# Why a closed box has a pair function that misses one

**Student:** I simulate supercritical CO₂, the process fluid of a wafer dryer, at fixed $N$. Since $g(r)$ must tend to one, I want to rescale its tail to one and integrate it for the compressibility.

**Lecturer:** First count the pairs. Let $F_N(r)$ be the density of ordered pairs at separation $r$ in a periodic cube of volume $V=L^3$, and define $g_N=F_N/\rho^2$ with $\rho=N/V$. For molecules, $r$ joins the carbon atoms and orientations are averaged. Integrating over both positions counts all ordered pairs:

$$V\int_V\rho^2 g_N\,d\mathbf r=N(N-1)\quad\Rightarrow\quad \rho\int_V(g_N-1)\,d\mathbf r=-1. \tag{1}$$

Rescaling $g_N$ by a factor other than one changes this count.

**Student:** Then one particle is missing, and the tail is $1-1/N$ for every fluid.

**Lecturer:** That assumes the deficit is spread evenly. Let us derive the tail. My premises are:

1. The fluid is classical, homogeneous and of one component, in a single phase with finite compressibility.
2. In an open box at fixed $\mu,V,T$, the cumulants of the particle number are proportional to $V$ at leading order.
3. The open box has the pair function $g(r;\rho)$ of the infinite system, to the orders in $1/V$ that we keep. Its correlation $h=g-1$ vanishes beyond a range $\ell<L/2$ for densities near $\rho$.
4. $F_N$ has an expansion in $1/V$ at fixed $N/V$, with coefficients smooth in density.

## Fluctuations in the open box

**Student:** Why bring in an open box when mine is closed?

**Lecturer:** Because an open box is a weighted mixture of closed ones. Let its mean number be $\bar N=\rho V$. Counting pairs there gives

$$V\rho^2\int g\,d\mathbf r=\langle N(N-1)\rangle .$$

Subtract $\bar N^2=V\rho^2\int d\mathbf r$ and divide by $\bar N$:

$$S_0\equiv1+\rho\int h\,d\mathbf r=\frac{\langle(\Delta N)^2\rangle}{\bar N}. \tag{2}$$

The grand partition function weights $N$ by $e^{\mu N/k_BT}$, so differentiating $\bar N$ gives $\langle(\Delta N)^2\rangle=k_BT(\partial\bar N/\partial\mu)_{V,T}$. At constant $T$ the Gibbs–Duhem relation is $dp=\rho\,d\mu$. With $\kappa_T=\rho^{-1}(\partial\rho/\partial p)_T$ we get $(\partial\rho/\partial\mu)_T=\rho^2\kappa_T$, and therefore

$$S_0=\rho k_BT\kappa_T. \tag{3}$$

## From open to closed

**Lecturer:** Given $N$, the open ensemble is the closed one. Its pair density $F(r;\rho)=\rho^2g(r;\rho)$ is thus the average of $F_N$ over $N$. Expand $F_N$ about $N=\bar N$. The linear term averages to zero, and the variance of $N/V$ is $\rho S_0/V$:

$$F=F_{\bar N}+\frac12\,\frac{\rho S_0}{V}\frac{\partial^2F_{\bar N}}{\partial\rho^2}+O(V^{-2}).$$

**Student:** You dropped the third and fourth moments.

**Lecturer:** By premise 2 they grow as $V$ and $V^2$. Divided by $V^3$ and $V^4$, both contribute at order $V^{-2}$. In the derivative term, replacing $F_{\bar N}$ by $F$ also costs order $V^{-2}$. Solve for $F_{\bar N}$, set $\bar N=N$, and divide by $\rho^2$:

$$\boxed{g_N(r)=g(r)-\frac12\,\frac{S_0}{N}\frac{\partial^2}{\partial\rho^2}\left[\rho^2g(r;\rho)\right]_T+O(N^{-2})} \tag{4}$$

For $r>\ell$ we have $g=1$, and the second derivative of $\rho^2$ is two:

$$\boxed{g_N\to1-\frac{S_0}{N}=1-\frac{\rho k_BT\kappa_T}{N}} \tag{5}$$

Your $1-1/N$ is the case $S_0=1$, which holds for the ideal gas.

**Student:** I want a check on a system with interactions.

**Lecturer:** Take $N$ hard rods of length $\sigma$ on a ring of length $L_r$, where $L_r$ replaces $V$. The free length $D=L_r-N\sigma$ is divided uniformly into $N$ gaps, so a given gap exceeds $s$ with probability $(1-s/D)^{N-1}$. Put $\lambda=N/D=\rho/(1-\rho\sigma)$. For $\sigma<r<2\sigma$ only the nearest neighbour fits, and with $s=r-\sigma$

$$F_N=\rho\lambda\left(1-\frac1N\right)\left(1-\frac{\lambda s}{N}\right)^{N-2}.$$

As $N\to\infty$ this becomes $F=\rho\lambda e^{-\lambda s}$. Expanding the logarithm of $F_N/F$ to first order in $1/N$ gives

$$\frac{F_N}{F}-1=\frac1N\left(-1+2\lambda s-\frac{\lambda^2s^2}{2}\right)+O(N^{-2}).$$

For the other side, the configuration integral is proportional to $L_rD^{N-1}$. Its logarithmic derivative with respect to $L_r$ tends to $p/k_BT=\lambda$, so $S_0=(\partial\lambda/\partial\rho)^{-1}=(1-\rho\sigma)^2$. Equation (4) then predicts $F_N-F=-\tfrac12(\rho^2S_0/N)\,\partial_\rho^2(\rho\lambda e^{-\lambda s})$. Carrying out the two derivatives reproduces the bracket above.

## The tail and the pair count

**Student:** Equation (5) puts $-S_0$ into the integral, but equation (1) demands $-1$.

**Lecturer:** The correlations near the origin supply $\rho\int h\,d\mathbf r=S_0-1$, and the sum is $-1$ at leading order.

**Student:** The near part of (4) has its own $1/N$ term. What cancels that?

**Lecturer:** The next order of the tail. For $r>\ell$ write $F_N=\rho^2+a(\rho)/V+b(\rho)/V^2$. The open average must equal $\rho^2$. The average of $(N/V)^2$ is $\rho^2+\rho S_0/V$, and that of $a$ is $a+\tfrac12\rho S_0a''/V$ to the order needed. Hence

$$a=-\rho S_0,\qquad b=-\frac{\rho S_0}{2}a''=\frac{\rho S_0}{2}\frac{\partial^2(\rho S_0)}{\partial\rho^2}.$$

Write the flat tail as $g_N=1-A/N$. Then

$$A=S_0-\frac12\,\frac{\rho S_0}{N}\frac{\partial^2(\rho S_0)}{\partial\rho^2}+O(N^{-2}). \tag{6}$$

The near part of (4) integrates to $S_0-1-\tfrac12(\rho S_0/N)\,\partial_\rho^2[\rho(S_0-1)]$. Since $\partial_\rho^2\rho=0$, this is $A-1$. The tail adds $-A$, so (1) holds through order $1/N$.

## The structure factor

**Student:** Then the compressibility is lost, because my integral gives zero.

**Lecturer:** At $k=0$, yes. For the nonzero wavevectors allowed by the box, $\mathbf k=2\pi\mathbf n/L$ with integer components of $\mathbf n$, define

$$S_N(k)=\frac1N\left\langle\Big|\sum_j e^{-i\mathbf k\cdot\mathbf r_j}\Big|^2\right\rangle=1+\rho\int_V(g_N-1)e^{-i\mathbf k\cdot\mathbf r}\,d\mathbf r.$$

Subtracting one from $g_N$ is allowed because a constant integrates to zero at these wavevectors. The flat tail drops out for the same reason. Let $S(k)=1+\rho\int h\,e^{-i\mathbf k\cdot\mathbf r}d\mathbf r$ be the infinite-system function. Inserting (4) gives

$$\boxed{S_N(k)=S(k)-\frac12\,\frac{\rho S_0}{N}\frac{\partial^2}{\partial\rho^2}\left[\rho S(k)\right]_{T,k}+O(N^{-2})} \tag{7}$$

Take $N\to\infty$ at fixed $k$ and density first: $S_N(k)\to S(k)$. Then let $k\to0$, and $S(k)\to S_0$. If you set $k=0$ at fixed $N$ instead, the integral form gives $1-1=0$ by (1).

**Student:** I do not integrate over the cube. I stop at a sphere of radius $R$.

**Lecturer:** Let $\ell\le R\le L/2$, and let $f=\tfrac43\pi R^3/V$ be the fraction of the box inside the sphere. Your quantity is

$$S_R(k)=1+\rho\int_{r<R}(g_N-1)e^{-i\mathbf k\cdot\mathbf r}\,d\mathbf r.$$

At $k=0$, equation (1) fixes the integral over the whole box, and outside the sphere $g_N-1=-A/N$. Therefore

$$S_R(0)=1-1+\rho V(1-f)\frac AN=(1-f)A. \tag{8}$$

For an allowed nonzero $k$, the integral of $e^{-i\mathbf k\cdot\mathbf r}$ over the box vanishes, so its integral outside the sphere is minus that inside. The inside integral is

$$\int_0^R4\pi r^2\frac{\sin kr}{kr}\,dr=fV\,w(kR),\qquad w(x)=\frac{3(\sin x-x\cos x)}{x^3}.$$

Adding the missing outer part to $S_R(k)$ gives the correction:

$$\boxed{S_N(k)=S_R(k)+f\,w(kR)\,\frac{S_R(0)}{1-f}} \tag{9}$$

**Student:** Could I count molecules in a subvolume instead?

**Lecturer:** Yes, with the same factor. Let $n$ be the number in a subvolume $\omega$. Its variance divided by its mean is $1+\rho\int_\omega(g_N-1)\,d\mathbf r'$, averaged over the position in $\omega$ from which separations are measured. For positions farther than $\ell$ from the boundary, the argument behind (8) gives

$$\frac{\langle(\Delta n)^2\rangle}{\langle n\rangle}\to A\left(1-\frac{\omega}{V}\right),$$

when the boundary layer of thickness $\ell$ is a vanishing fraction of $\omega$. To recover $S_0$, you also need $\omega/V\to0$ and $N\to\infty$. A subvolume that keeps a fixed fraction of the box retains the factor $1-\omega/V$.

## Numbers for a model of the dryer fluid

**Student:** Put numbers on my box, close to the critical density.

**Lecturer:** We take an assumed van der Waals fluid as a stand-in for CO₂, so the results are the model's. Its equation of state is $p=\rho k_BT/(1-b\rho)-a_v\rho^2$. Setting the first two density derivatives of $p$ to zero gives $b\rho_c=1/3$ and $a_v=9k_BT_c/(8\rho_c)$. With $x=\rho/\rho_c$ and $t=T/T_c$, equation (3) becomes

$$\frac1{S_0}=\frac1{k_BT}\left(\frac{\partial p}{\partial\rho}\right)_T=\frac9{(3-x)^2}-\frac{9x}{4t}.$$

Choose $N=$ 4000, $x=$ 0.95 and $t=$ 1.1. An assumed number density of 6 nm⁻³ gives $L=$ 8.74 nm. The assumed correlation range $\ell=$ 3 nm is below $L/2=$ 4.37 nm, so we may use $R=L/2$, for which $f=\pi/6$.

| Quantity | Model value |
|---|---|
| $S_0$ from the equation of state | 5.04 |
| $A$ from (6) | 5.09 |
| Tail $1-A/N$ | 0.99873 |
| Uncorrected $S_R(0)$ from (8) | 2.42 |
| Term added by (9) at $k=2\pi/L$ | 0.809 |

**Student:** So the tail misses one by just 0.127 percent, yet $S_R(0)$ is 51.9 percent below $S_0$.

**Lecturer:** Yes, because the small deficit is integrated over a volume that holds $fN$ molecules on average. Dividing $S_R(0)$ by $1-f$ returns $A$, which lies 0.90 percent above $S_0$. That remainder is the density-curvature term in (6). At the smallest allowed wavevector, $k=$ 0.719 nm⁻¹, we have $kR=\pi$ and $w=3/\pi^2$, so (9) adds 0.809 to your truncated transform.

The uncorrected $S_R(0)$ falls as the sphere grows, most steeply in the smallest box, and levels off in none of them. The curves show (8) from $R=\ell$ upwards for your $N$ and for four and sixteen times as many molecules, with $x=$ 0.95, $t=$ 1.1 and the number density of 6 nm⁻³ held fixed. At a given $R$, a larger box brings the integral closer to the horizontal line at $S_0$.

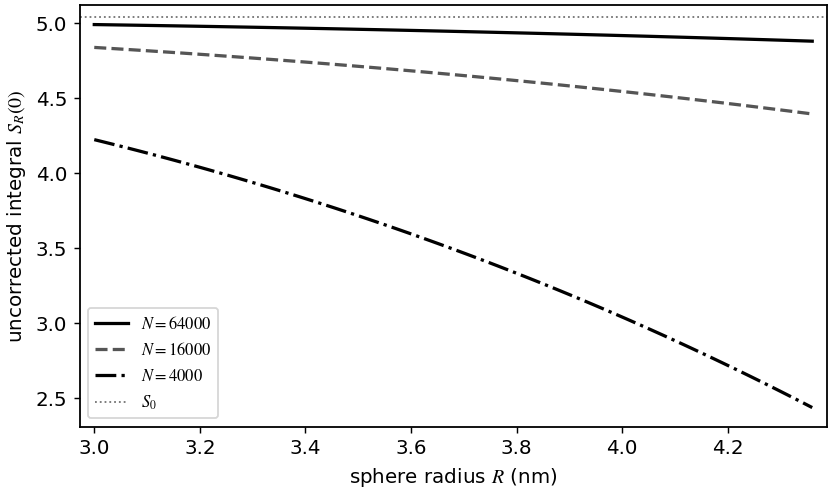

